# Misfit dislocation spacing at an electrode–barrier interface

Two crystalline layers meet at a flat interface. Perpendicular to an in-plane direction $x$, layer 1 has lattice planes of spacing $d_1$ and layer 2 has lattice planes of spacing $d_2$, and these planes are matched one to one across the interface wherever possible. If both layers are fully relaxed and each misfit dislocation ends $m$ of the matched planes, the mean dislocation spacing along $x$ is

$$D=m\,\frac{d_1d_2}{|d_1-d_2|}.$$

For $m=1$ this is the distance per surplus plane. The six problems below derive the formula, find the planes and the values of $m$ for bcc Fe(001) on MgO(001), and evaluate the spacing.

**Conventions**

- The axes $x$ and $y$ lie in the interface, and $z$ is its normal.
- Layer 1 is the electrode and layer 2 is the barrier.
- "Fully relaxed" means that away from the interface each layer has the plane spacing of its own unstrained crystal.
- The dislocation lines that take up the misfit along $x$ run parallel to $y$. Their spacing $D$ is the length along $x$ divided by the number of lines, for a long interface.
- From Problem 2 onward $d_1<d_2$. In Problems 2 and 3 the opposite case follows by exchanging the labels.

## Problem 1: Count the surplus planes

Two rigid stacks of planes with spacings $d_1\neq d_2$ both have a plane at $x=0$. Find the mean length $p$ per surplus plane.

### Solution

In the interval $0<x\le L$, stack $i$ has

$$N_i=\left\lfloor \frac{L}{d_i}\right\rfloor$$

planes, where $\lfloor\cdot\rfloor$ rounds down to an integer. Rounding down removes an amount of at least 0 and less than 1, so

$$N_1-N_2=L\left(\frac1{d_1}-\frac1{d_2}\right)+r,\qquad |r|<1 .$$

Divide by $L$ and let $L$ grow. The term $r/L$ vanishes, and the number of surplus planes per length becomes

$$\frac1p=\left|\frac1{d_1}-\frac1{d_2}\right|=\frac{|d_1-d_2|}{d_1d_2}.$$

Hence

$$p=\frac{d_1d_2}{|d_1-d_2|}.$$

**Check with an exact coincidence.** Let $N+1$ planes of layer 1 span the same length as $N$ planes of layer 2, so that $(N+1)d_1=Nd_2$. Then $d_2-d_1=d_1/N$, and the formula gives $p=Nd_2$. This is the coincidence length, and it holds one surplus plane, as it should.

The formula does not need such a coincidence. If $d_1/d_2$ is irrational, the two stacks never coincide again after $x=0$, yet the density of surplus planes is still $1/p$.

## Problem 2: Why the spacing is a mean

Keep the two rigid stacks, with $d_1<d_2$. Call a plane of layer 1 surplus if it falls into the same interval of layer 2 as the plane before it. The intervals are $kd_2\le x<(k+1)d_2$ with integer $k$. How many planes of layer 1 lie between successive surplus planes?

### Solution

Plane $n$ of layer 1 sits at $nd_1$, in the interval with number $\lfloor nd_1/d_2\rfloor$. Since $d_1<d_2$, this number grows by 0 or 1 from one plane to the next. Each time it grows by 0, a surplus plane has appeared. The count of surplus planes from plane 1 up to plane $n$ is therefore

$$E(n)=n-\left\lfloor n\frac{d_1}{d_2}\right\rfloor .$$

Define

$$\nu=\frac{p}{d_1}=\frac{d_2}{d_2-d_1},\qquad\text{so that}\qquad \frac{d_1}{d_2}=1-\frac1\nu .$$

Insert this into $E(n)$. The integer $n$ can be taken out of the rounding, which leaves

$$E(n)=-\left\lfloor-\frac n\nu\right\rfloor=\left\lceil\frac n\nu\right\rceil ,$$

where $\lceil\cdot\rceil$ rounds up. The count rises from $j$ to $j+1$ at the first integer $n$ above $j\nu$, which is

$$n_j=\lfloor j\nu\rfloor+1 .$$

The gap between successive surplus planes, in units of $d_1$, is

$$n_{j+1}-n_j=\lfloor (j+1)\nu\rfloor-\lfloor j\nu\rfloor .$$

This difference is either $\lfloor\nu\rfloor$ or $\lfloor\nu\rfloor+1$. Summed over $J$ gaps it gives $\lfloor J\nu\rfloor$, so the mean gap tends to $\nu$, that is, to the length $\nu d_1=p$.

Let $q$ be the long-run fraction of long gaps. The mean then equals $\lfloor\nu\rfloor+q$, and therefore

$$q=\nu-\lfloor\nu\rfloor .$$

For non-integer $\nu$ the rigid construction mixes two gap lengths. For integer $\nu$ all gaps are equal.

## Problem 3: From surplus planes to dislocations

The layers are now allowed to deform near the interface, so that planes join across it. Each dislocation line has a Burgers vector whose $x$ component has the magnitude of $m$ plane spacings. All these $x$ components have the same sign. Find $D$, and express it through the Burgers component and the misfit.

### Solution

**Counting.** A plane of layer 1 either continues into a plane of layer 2 or ends at the interface. Over a long length $L$, full relaxation fixes the numbers of planes far from the interface at $L/d_1$ and $L/d_2$, up to rounding. Local deformation near the interface cannot change these numbers. The surplus $L/p$ must therefore end at dislocations.

A lattice translation with $x$ component $md$ leads across $m$ planes of spacing $d$, so a dislocation with that Burgers component ends $m$ planes. Since all $x$ components have the same sign, no contributions cancel. With $L/D$ lines in the length $L$,

$$m\frac LD=\frac Lp\qquad\Longrightarrow\qquad D=mp=m\,\frac{d_1d_2}{d_2-d_1}.$$

Plane counting fixes the ratio $D/m$. The value of $m$ has to come from the Burgers vector.

**Burgers component over misfit.** The Burgers component can be measured in either crystal, and so can the misfit:

$$b_1=md_1,\quad b_2=md_2,\qquad f_1=\frac{d_2-d_1}{d_1},\quad f_2=\frac{d_2-d_1}{d_2}.$$

Direct substitution gives

$$D=\frac{b_1}{f_2}=\frac{b_2}{f_1}.$$

The Burgers component of one crystal goes with the misfit referred to the other. If both are taken from the same crystal, the result is off by one Burgers component:

$$\frac{b_1}{f_1}=\frac{m d_1^2}{d_2-d_1}=D-b_1,\qquad \frac{b_2}{f_2}=\frac{m d_2^2}{d_2-d_1}=D+b_2 .$$

## Problem 4: Matched planes for Fe(001) on MgO(001)

The cubic axes of the two crystals are turned by 45° about $z$, so that

$$x\parallel[100]_{\rm Fe}\parallel[110]_{\rm MgO},\qquad z\parallel[001]_{\rm Fe}\parallel[001]_{\rm MgO}.$$

The cubic lattice parameters are $a_1$ for Fe and $a_2$ for MgO. Find $d_1$, $d_2$ and the values of $m$ for the Fe translations $a_1[100]$ and $\tfrac{a_1}{2}[111]$.

### Solution

**Electrode.** Primitive translations of the bcc lattice are

$$\tfrac{a_1}{2}(-1,1,1),\quad \tfrac{a_1}{2}(1,-1,1),\quad \tfrac{a_1}{2}(1,1,-1).$$

Their projections on $[100]$ are $-a_1/2$, $a_1/2$ and $a_1/2$. Integer combinations of these give every integer multiple of $a_1/2$ and nothing else. The planes perpendicular to $x$ are the (200) planes, with

$$d_1=\frac{a_1}{2}.$$

**Barrier.** Rock salt has the fcc translation lattice, with primitive translations

$$\tfrac{a_2}{2}(0,1,1),\quad \tfrac{a_2}{2}(1,0,1),\quad \tfrac{a_2}{2}(1,1,0).$$

Their projections on the unit vector $(1,1,0)/\sqrt2$ are 1, 1 and 2 times $a_2/(2\sqrt2)$. The matched planes are the (220) planes, with

$$d_2=\frac{a_2}{2\sqrt2}.$$

**Burgers vectors.** Each primitive bcc translation has three odd entries in units of $a_1/2$. Any integer combination therefore has three even or three odd entries. This leaves two cases of interest.

- A translation along $x$ alone has the form $\tfrac{a_1}{2}(i,0,0)$ with even $i$. The shortest is $a_1[100]$, which lies in the interface and crosses two (200) planes, so $m=2$.
- The translation $\tfrac{a_1}{2}[111]$ has the $x$ component $a_1/2$, so $m=1$. It also has $y$ and $z$ components of magnitude $a_1/2$. In an array of such dislocations the signs of these two components are taken to average to zero, so the array has no mean Burgers component along $y$ or $z$.

**Spacing.** Insert $d_1$ and $d_2$ into the result of Problem 3:

$$D=\frac m2\,\frac{a_1a_2}{|a_2-\sqrt2\,a_1|}.$$

For $m=2$ this equals the result of matching the square surface nets directly, with net constants $a_1$ and $a_2/\sqrt2$. Using the (200) and (220) spacings with $m=1$ for the in-plane Burgers vector $a_1[100]$ would give half the correct spacing.

**Second direction.** A quarter turn about $z$ maps each of the two lattices onto itself and takes $x$ to $y$. The misfit along $y$ is therefore the same. If both line families use the same $m$, they have the same spacing $D$.

## Problem 5: What residual strain does

The barrier keeps its relaxed spacing $d_2$, but the electrode retains a uniform in-plane strain $\varepsilon$ along both $x$ and $y$, with $0\le\varepsilon<f$ and $f=f_1=(d_2-d_1)/d_1$. Its top surface is free. Find the dislocation spacing $D_\varepsilon$, and relate $\varepsilon$ to the strain $\varepsilon_z$ along the normal.

### Solution

**Spacing.** The plane count of Problem 3 uses the spacings that the layers have away from the interface. Replace $d_1$ by $d_1(1+\varepsilon)$ and use $d_2-d_1(1+\varepsilon)=d_1(f-\varepsilon)$:

$$D_\varepsilon=m\,\frac{d_2(1+\varepsilon)}{f-\varepsilon},\qquad \frac{D_\varepsilon}{D}=\frac{(1+\varepsilon)f}{f-\varepsilon}.$$

At $\varepsilon=0$ the relaxed result returns. As $\varepsilon$ approaches $f$, the spacing grows without bound, because the electrode planes then match the barrier planes one to one. To first order in $\varepsilon$,

$$\frac{D_\varepsilon}{D}-1\approx\left(1+\frac1f\right)\varepsilon=\nu\,\varepsilon ,$$

with the $\nu$ of Problem 2. A relative change of $d_1$ is thus amplified by the number of electrode planes per surplus plane. The same algebra applies when the relaxed lattice parameter itself is changed by the fraction $\varepsilon$.

**Strain along the normal.** The cubic axes of the electrode lie along $x$, $y$ and $z$. Without shear, linear elasticity gives the energy density

$$w=\tfrac12C_{11}\left(2\varepsilon^2+\varepsilon_z^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).$$

The free surface requires zero normal stress:

$$\frac{\partial w}{\partial\varepsilon_z}=C_{11}\varepsilon_z+2C_{12}\varepsilon=0
\qquad\Longrightarrow\qquad
\varepsilon=-\frac{C_{11}}{2C_{12}}\,\varepsilon_z .$$

With positive $C_{11}$ and $C_{12}$, an electrode stretched in the plane contracts along its normal. A measured contraction then gives the residual strain, and with it the dislocation spacing.

## Problem 6: Apply the result to Fe on MgO

Use a model of the Fe(001)/MgO(001) interface with the assumed lattice parameters $a_1=$ 2.87 Å and $a_2=$ 4.21 Å. All lengths below belong to this model.

1. Find the matched spacings, the misfit and the length per surplus plane.
2. Find $D$ for both Burgers vectors of Problem 4, and the mean number of lines of one family that cross a square junction of side 40 nm with edges along $x$ and $y$.
3. Find the gaps of the rigid construction, counted in Fe surface cells.
4. Find the change of $D$ when $a_1$ is raised by 0.01 Å.
5. The electrode is now found to be contracted along its normal by 0.6% relative to its relaxed state. Find $D_\varepsilon$ for the in-plane Burgers vector.

### Solution

**Part 1.** Problem 4 gives

- $d_1=a_1/2=$ 1.435 Å,
- $d_2=a_2/(2\sqrt2)=$ 1.488 Å.

The electrode has the smaller spacing, so the surplus planes belong to Fe. The misfit referred to Fe is $f=$ 3.73%, and the length per surplus (200) plane is $p=$ 4.00 nm.

For comparison, let the cubic axes of the two crystals be parallel and match the (200) planes of both. The spacings are then $a_1/2$ and $a_2/2$, the misfit is 46.7%, and the length per surplus plane is 0.451 nm. The turn by 45° lowers the misfit and lengthens $p$.

**Part 2.** For a fully relaxed interface $D=mp$. A junction placed at random on a long interface is crossed on average by $W/D$ lines of one family, where $W$ is its side.

| Burgers vector | $m$ | $D$ (nm) | mean number of lines, one family |
|---|---|---|---|
| $\tfrac{a_1}{2}\langle111\rangle$ | 1 | 4.00 | 10.0 |
| $a_1\langle100\rangle$, in plane | 2 | 7.99 | 5.01 |

The two rows contain the same number of ended planes per length. They differ in how many planes end at each line.

With both families present, the line length per interface area is $2/D$. For the in-plane Burgers vector this is 0.250 nm⁻¹.

**Part 3.** The surface cells have the lengths $a_1=2d_1$ and $a_2/\sqrt2=2d_2$. Their ratio is that of the plane spacings, so Problem 2 applies with the same $\nu=$ 27.8. The gaps between surplus cells are 27 or 28 Fe cells long, and the fraction of long gaps is 0.84. The mean gap is $\nu a_1=$ 7.99 nm, which is the spacing $D$ for $m=2$.

**Part 4.** The relative change of $a_1$ is 0.348%. The first-order rule of Problem 5 multiplies it by $\nu$ and predicts that $D$ grows by 9.70%. Direct evaluation with the raised $a_1$ gives $D=$ 8.85 nm for $m=2$, a growth of 10.7%.

The first-order value is the smaller one. This follows from the form

$$\frac{(1+\varepsilon)f}{f-\varepsilon}=-f+\frac{f(1+f)}{f-\varepsilon},$$

which curves upward for $\varepsilon<f$ and so lies above its tangent at $\varepsilon=0$.

**Part 5.** The elastic constants of Fe are $C_{11}=$ 232.2 GPa and $C_{12}=$ 135.6 GPa (compiled values, Sha 2006). With the contraction inserted as a negative $\varepsilon_z$, the residual in-plane strain is

$$\varepsilon=\frac{C_{11}}{2C_{12}}\,|\varepsilon_z| ,$$

which gives $\varepsilon=$ 0.514%. This is below the misfit $f$, as Problem 5 requires. The in-plane Burgers vector has $m=2$, and the spacing becomes $D_\varepsilon=$ 9.32 nm, compared with 7.99 nm for the fully relaxed electrode.

The dislocation spacing $D_\varepsilon$ for $m=2$ is plotted against the residual in-plane strain $\varepsilon$, with the lattice parameters fixed at $a_1=$ 2.87 Å and $a_2=$ 4.21 Å. The full result stays close to the first-order line up to the strain found here, then rises ever more steeply above it as $\varepsilon$ approaches the misfit $f$.

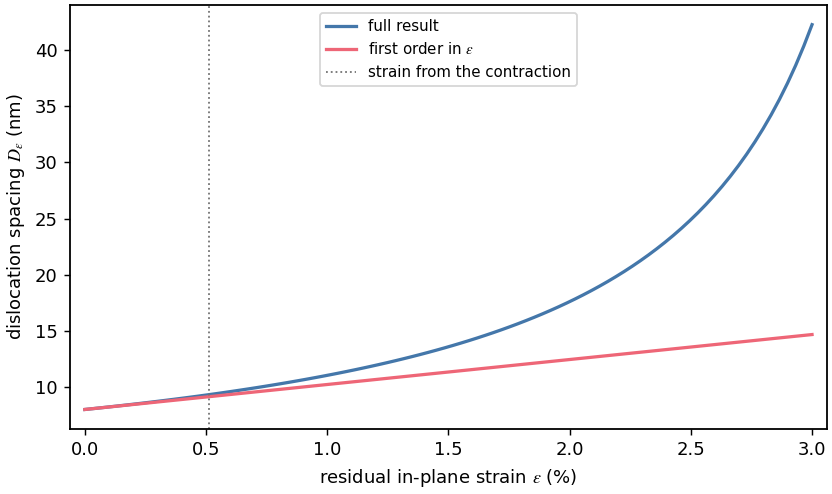

**Final result.** For the fully relaxed model interface with in-plane Burgers vectors $a_1\langle100\rangle$,

$$D=\frac{a_1a_2}{|a_2-\sqrt2\,a_1|},$$

and the mean spacing is 7.99 nm along each of the two in-plane $\langle100\rangle_{\rm Fe}$ axes. For Burgers vectors $\tfrac{a_1}{2}\langle111\rangle$ it is half of this, 4.00 nm.